Enhancement and inhibition in the enhanced Mack model: comments in the margin

The lines under comment

A positive resist contains a dissolution inhibitor, which exposure converts into an acid that accelerates dissolution. With m the fraction of inhibitor left after exposure, the development rate is

R(m) = Rresin · [1 + ke (1−m)^n] / [1 + ki m^l],

its selectivity is

Rmax/Rmin = (1 + ke)(1 + ki),

and its log-slope is

−d ln R/dm = n ke (1−m)^(n−1) / [1 + ke (1−m)^n] + l ki m^(l−1) / [1 + ki m^l].

Here ke and ki are positive and dimensionless, n and l are positive integers, and ln is the natural logarithm.

1. Beside "m": one variable stands for two concentrations

Let M be the inhibitor concentration, M0 its value before exposure, and P the acid concentration. Premise: each converted inhibitor molecule yields one acid molecule, and neither species is lost or moved before development. Then M + P = M0. Dividing by M0 and writing m = M/M0 gives

M = M0 m and P = M0 (1−m).

The factor (1−m) in the numerator is therefore the relative acid concentration. It needs no variable of its own.

2. Beside the numerator: two parallel ways to dissolve

Premise: the developer concentration at the resist surface is constant, so it can be absorbed into the rate coefficients. A free resin site at the surface is removed either without acid, with rate coefficient k0, or with the joint help of n acid molecules, with rate k1 P^n. The two channels act in parallel, so their rates add:

removal rate per free site = k0 + k1 P^n.

The "1" in the numerator is the first channel and ke (1−m)^n is the second, both measured in units of k0.

3. Beside the denominator: counting blocked sites

Premise: a surface site is either free or blocked by l inhibitor molecules together, and a blocked site is not removed. Blocking stays in equilibrium during development and leaves M unchanged. With K the equilibrium constant, mass action gives

Nblocked = K M^l Nfree.

The total site density per area, N, is constant because removal uncovers fresh sites. From N = Nfree + Nblocked it follows that

Nfree = N / (1 + K M^l).

Inhibition thus enters as a divisor because it reduces the number of sites on which both removal channels work. A subtracted rate would describe a different mechanism.

4. Beside "Rresin, ke, ki": where the constants come from

Let v be the resist volume removed with each site. The surface recedes at v times the free-site density times the removal rate per free site:

R = v N (k0 + k1 P^n) / (1 + K M^l).

Insert P = M0 (1−m) and M = M0 m, then take k0 out of the numerator:

R = v N k0 · [1 + (k1 M0^n/k0)(1−m)^n] / [1 + K M0^l m^l].

Comparison with the first line gives

Rresin = v N k0, ke = k1 M0^n/k0, ki = K M0^l.

So ke is the ratio of the acid channel to the acid-free channel at complete conversion, and ki is the ratio of blocked to free sites before exposure. Both depend on the loading M0. If M0 is doubled while k0, k1 and K are held fixed, ke is multiplied by 2^n and ki by 2^l.

5. Beside "Rresin" again: neither end of the m axis

Rresin is the rate for M = P = 0, which means a film made without inhibitor. In a film with M0 > 0, the two concentrations cannot vanish together, since their sum is M0. The value Rresin is nevertheless reached at one intermediate m, where numerator and denominator are equal:

ke (1−m)^n = ki m^l.

The left side falls strictly from ke to 0 as m goes from 0 to 1, and the right side rises strictly from 0 to ki. They cross once. At that crossing, acceleration and blocking cancel in the rate. Comment 7 shows that they do not cancel in the slope.

6. Beside "Rmax/Rmin": why the ends of the axis are the extremes

For 0 ≤ m ≤ 1, the numerator 1 + ke (1−m)^n decreases strictly with m and the denominator 1 + ki m^l increases strictly. Both are positive, so R decreases strictly. Its largest value is at m = 0 and its smallest at m = 1:

Rmax = R(0) = Rresin (1 + ke),
Rmin = R(1) = Rresin / (1 + ki).

Division removes Rresin:

Rmax/Rmin = (1 + ke)(1 + ki).

The first factor is Rmax/Rresin, the gain of a fully converted film over the bare resin. The second is Rresin/Rmin, the loss of an unexposed film against the bare resin. The exponents drop out because 0 and 1 are unchanged by any positive power.

7. Beside "−d ln R/dm": the sign in each term

Write A = 1 + ke (1−m)^n and B = 1 + ki m^l. Then

ln(R/Rresin) = ln A − ln B.

The chain rule gives

dA/dm = −n ke (1−m)^(n−1),
dB/dm = l ki m^(l−1).

The minus sign in dA/dm comes from the inner derivative of 1−m. Hence

−d ln R/dm = −(dA/dm)/A + (dB/dm)/B = Ge + Gi,

with

Ge = n ke (1−m)^(n−1)/A,
Gi = l ki m^(l−1)/B.

Both terms are non-negative. The enhancement and inhibition factors work against each other in R, but their log-slopes add, because one factor falls with m while the divisor rises.

8. Beside the two fractions: what they measure

Put u = ke (1−m)^n and w = ki m^l. For 0 < m < 1, the two terms become

Ge = [n/(1−m)] · u/(1+u),
Gi = [l/m] · w/(1+w).

By comment 2, u/(1+u) is the share of removals that pass through the acid channel. By comment 3, w/(1+w) is the fraction of sites that are blocked. Each share is below 1, so

Ge < n/(1−m) and Gi < l/m.

At fixed m, a larger ke brings Ge closer to n/(1−m) but cannot carry it past that bound. The selectivity has no such bound, since it grows linearly with 1 + ke.

9. Between the second and third lines: one split is the integral of the other

Integrate each term of the log-slope over the whole axis. Since Ge = −d ln A/dm and Gi = d ln B/dm,

∫₀¹ Ge dm = ln A(0) − ln A(1) = ln(1 + ke),
∫₀¹ Gi dm = ln B(1) − ln B(0) = ln(1 + ki).

Their sum is ln(Rmax/Rmin). Thus ke fixes the area under Ge and ki the area under Gi, whatever the exponents n and l, and the selectivity fixes the sum of the two areas. Because the axis has length 1, ln(Rmax/Rmin) is also the mean log-slope over m.

The same integration between two values m1 < m2 gives

R(m1)/R(m2) = [A(m1)/A(m2)] · [B(m2)/B(m1)].

A finite step in m therefore splits into an enhancement factor and an inhibition factor as well.

10. Where the added area goes when ke grows

Take a fixed m1 with 0 < m1 < 1. The enhancement area between 0 and m1 is

ln{(1 + ke) / [1 + ke (1−m1)^n]}.

For ke → ∞ the ratio in braces tends to (1−m1)^(−n), so this area tends to the finite value −n ln(1−m1). The total area ln(1 + ke) grows without limit. The growth must therefore collect between m1 and 1, however close to 1 the point m1 was chosen. A stronger acid effect steepens ln R mainly on the lightly exposed side in this limit.

11. Where each term peaks

Let x = 1−m and u = ke x^n. For x > 0,

d ln Ge/dx = (n−1)/x − n ke x^(n−1)/(1+u) = (n−1−u) / [x(1+u)].

For n ≥ 2 and ke > n−1, the sign changes from plus to minus at u = n−1. The enhancement peak is therefore at

m = 1 − [(n−1)/ke]^(1/n).

There u/(1+u) = (n−1)/n, so the peak height is

Ge,peak = (n−1)/(1−m) = (n−1)^((n−1)/n) · ke^(1/n).

The inhibition term has the same form with m in place of 1−m. For l ≥ 2 and ki > l−1, it peaks at

m = [(l−1)/ki]^(1/l), with height (l−1)/m.

For n = 1 the numerator of the derivative is −u. Then Ge rises all the way to m = 1, where it equals ke.

12. From m to dose

Premise: conversion is first order in the local dose E, so dm/dE = −C m with constant C and m = 1 at E = 0. Then m = exp(−CE) and CE = −ln m. The chain rule gives

d ln R/d ln E = E · (dm/dE) · (d ln R/dm) = (−CE m) · [−(Ge + Gi)],

and therefore

d ln R/d ln E = −m ln m · (Ge + Gi).

The weight −m ln m is the same for both terms, so the split survives the change of variable. The weight vanishes at m = 1 and as m → 0. Its derivative, −ln m − 1, is zero at m = 1/e, where the weight is largest. A large slope in m thus counts for less in dose near either end of the axis.

13. A numerical case: strong acceleration by the acid

Consider a model resist with assumed parameters Rresin = 1 nm/s, ke = 150, n = 3, ki = 15 and l = 4. At complete conversion, the acid channel removes free sites 150 times as fast as the acid-free channel. All results below belong to this model.

The limiting rates are

Rmax = 151 nm/s,
Rmin = 0.0625 nm/s.

The selectivity is (1 + ke)(1 + ki) = 151 × 16 = 2416. In logarithms, enhancement contributes 5.02 and inhibition 2.77, with the sum 7.79.

Now take the point m = 0.7. There u = 4.05 and w = 3.60, so the rate is

R = Rresin (1+u)/(1+w) = 1.10 nm/s.

The acid channel carries a share 0.802 of the removals, and a fraction 0.783 of the sites is blocked. The log-slope terms are

Ge = 8.02,
Gi = 4.47,
Ge + Gi = 12.5.

The total exceeds the mean log-slope 7.79, so this point lies in a steep part of the curve. With first-order exposure, d ln R/d ln E = 3.12 here.

The enhancement term peaks at m = 0.763 with height 8.43. The inhibition term peaks at m = 0.669 with height 4.49. The rate equals Rresin at m = 0.707, between the two peaks.

The enhancement term Ge exceeds the inhibition term Gi over most of the m axis but falls below it near m = 1. The plot shows both terms and their sum against m, with ke = 150, n = 3, ki = 15 and l = 4 held fixed. The sum lies above the mean log-slope, ln(Rmax/Rmin) = 7.79, in a middle range of m and below it toward both ends.

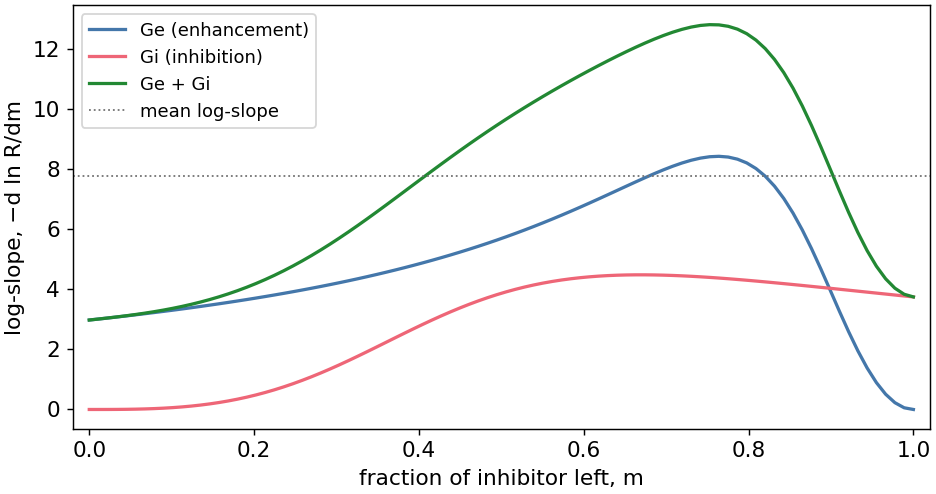

Between m = 0.6 and m = 0.8, the rate falls by a factor of 11.7. This is the product of 4.82 from enhancement and 2.43 from inhibition.

Finally, double ke and keep the other parameters. The selectivity is multiplied by 1.99, while Ge at m = 0.7 goes from 8.02 to 8.90, below its bound n/(1−m) = 10. At this point the relative gain in the enhancement slope is smaller than the relative gain in selectivity.